\textbf{Student.} Take a longitudinal wave, as in picosecond ultrasonics, with angular frequency $\omega$, wavenumber $q$ and speed $s=\omega/q$. A transverse phonon of speed $v<s$ gains at most $vq<\omega$ within its branch. How can it absorb the wave?

\textbf{Lecturer.} By changing branch near an axis where two branches touch. Take an elastic continuum, polar angles $\theta,\phi$ about that axis, and mean frequency $\Omega=vk$. For the two linear polarisations, the model frequency matrix is
\begin{equation}
M=\Omega\left[1+\tfrac12 b\,\theta^p(\sigma_z\cos m\phi+\sigma_x\sin m\phi)+\gamma\epsilon\,\sigma_z\right].
\end{equation}
The $\sigma_i$ are Pauli matrices, $b$ is the anisotropy, and $\gamma$ couples to the strain $\epsilon$ of a wave travelling perpendicular to the axis. The unstrained branches are split by $\Delta=b\Omega\theta^p$ and polarised at angles $\chi=m\phi/2$ and $\chi+\pi/2$. Between them $\sigma_z$ has the element $-\sin m\phi$.

\textbf{Student.} You could pick any $p$.

\textbf{Lecturer.} An $n$-fold rotation advances both $\phi$ and $\chi$ (defined modulo $\pi$) by $2\pi/n$, so $m\equiv2\pmod n$. Smoothness in the wavevector requires $p\ge|m|$. At lowest order, a fourfold axis gives $m=\pm2$, $p=2$: tangential contact. A threefold axis gives $m=-1$, $p=1$: conical contact.

\textbf{Student.} That isn't yet a rate.

\textbf{Lecturer.} Put $\Omega_T=k_BT/\hbar$. Assume linewidths far below $\omega$, $b\ll1$ and $\eta=\omega/(b\Omega_T)\ll1$. Thermal phonons then resonate at $\theta\ll1$, moving nearly perpendicular to the wave, so the model drops their Doppler shift. For $\epsilon=\epsilon_0\cos\omega t$ the golden rule gives $\frac\pi2(\gamma\epsilon_0\Omega\sin m\phi)^2\delta(\omega-\Delta)$. Multiply by $\hbar\omega$ and the occupation difference $(\omega/\Omega_T)N(N+1)$, with $N(\Omega)$ the Bose function. Sum over modes and divide by the energy density $\rho s^2\epsilon_0^2/2$, where $\rho$ is the mass density. The energy decay rate per axis direction is
\begin{equation}
\frac1\tau=\frac{\pi\hbar\gamma^2\omega^2}{\rho s^2\Omega_T}\int\frac{d^3k}{(2\pi)^3}\,\Omega^2N(N+1)\sin^2 m\phi\;\delta(\omega-\Delta).
\end{equation}
The angular integral is
\begin{equation}
\int_0^{2\pi}\sin^2m\phi\,d\phi\int_0^\infty\delta(\omega-b\Omega\theta^p)\,\theta\,d\theta=\frac{\pi}{p\,\omega}\left(\frac{\omega}{b\Omega}\right)^{2/p}.
\label{eq:angle}
\end{equation}
Using $\int_0^\infty x^je^x(e^x-1)^{-2}dx=j!\,\zeta(j)$, the fourfold and threefold axes give
\begin{equation}
\frac1{\tau_4}=\frac{3\zeta(3)C}{b}\,\omega^2\Omega_T^3,\qquad
\frac1{\tau_3}=\frac{\pi^2C}{3b^2}\,\omega^3\Omega_T^2,\qquad
C=\frac{\hbar\gamma^2}{8\pi\rho s^2v^3}.
\end{equation}

\textbf{Student.} But zinc-blende GaAs has threefold axes, and no proper fourfold one.

\textbf{Lecturer.} Its $\bar4$ axes act as fourfold because the elastic wave equation is even in $\mathbf k$. For equal parameters $\tau_4/\tau_3=\pi^2\eta/[9\zeta(3)]$, which vanishes with $\omega$. Under these assumptions, the continuum's transverse interbranch rate therefore goes as $\omega^2T^3$ for cubic symmetry, and as $\omega^3T^2$ for trigonal symmetry when all contacts are conical.

For a model semiconductor assume $\rho=$ 5000 kg/m$^3$, $s=$ 5 km/s, $v=$ 3 km/s, $b=$ 0.2 and $\gamma=$ 1. At 10 GHz and 40 K, $\eta=$ 0.060, and the model gives $\tau_4=$ 0.0787 ms and $\tau_3=$ 1.44 ms.

\textbf{Student.} You integrated a small angle to infinity.

\textbf{Lecturer.} Stopping at $\theta=1$, with the measure $\sin\theta\,d\theta$ and the full occupation difference, lowers these rates by 0.47\% and 2.1\% respectively.

The threefold rate drops more steeply than the fourfold one as the frequency is lowered, $\omega^3$ against $\omega^2$, so tangential contact damps the wave more strongly for $\eta\ll1$. The plot shows both rates against $\omega/2\pi$ for the model semiconductor at 40 K, together with the integrals stopped at $\theta=1$. These follow the power laws at low frequency and slip below them as $\eta$ grows, sooner for the threefold axis.

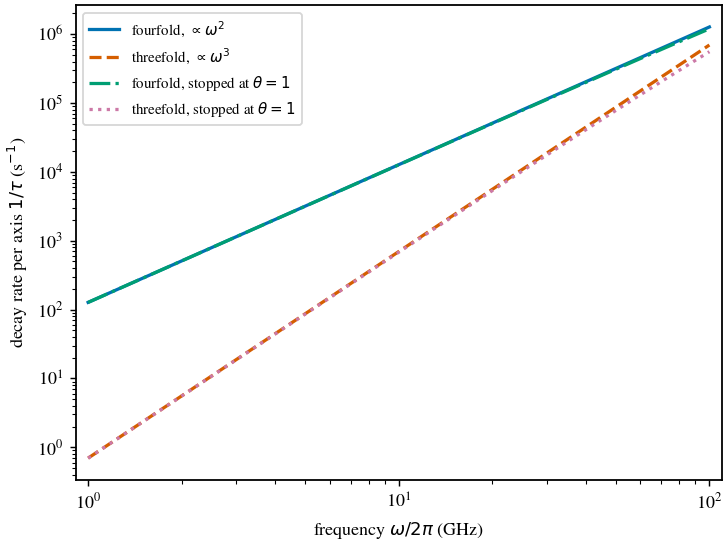

\textbf{Student.} And beyond this model?

\textbf{Lecturer.} With coupling proportional to $\Omega$, an angular factor proportional to $\omega^{-1}(\omega/\Omega)^{a-1}$ gives the thermal integral above with $j=5-a$. For $a<4$ it converges and yields Herring's scaling,
\begin{equation}
\frac1\tau\propto\omega^aT^{5-a}.
\end{equation}
Equation~\eqref{eq:angle} has $a=1+2/p$; letting $b>0$ and $\gamma$ depend on $\phi$ changes its coefficient and leaves $a$ unchanged. A long transverse wave needs no degeneracy, since a branch of speed $u>\omega/q$ absorbs it directly. With $\vartheta$ the angle between the two wavevectors, $\int\delta(\omega-uq\cos\vartheta)\,d\cos\vartheta=1/(uq)\propto1/\omega$. Hence $a=1$, and its rate goes as $\omega T^4$.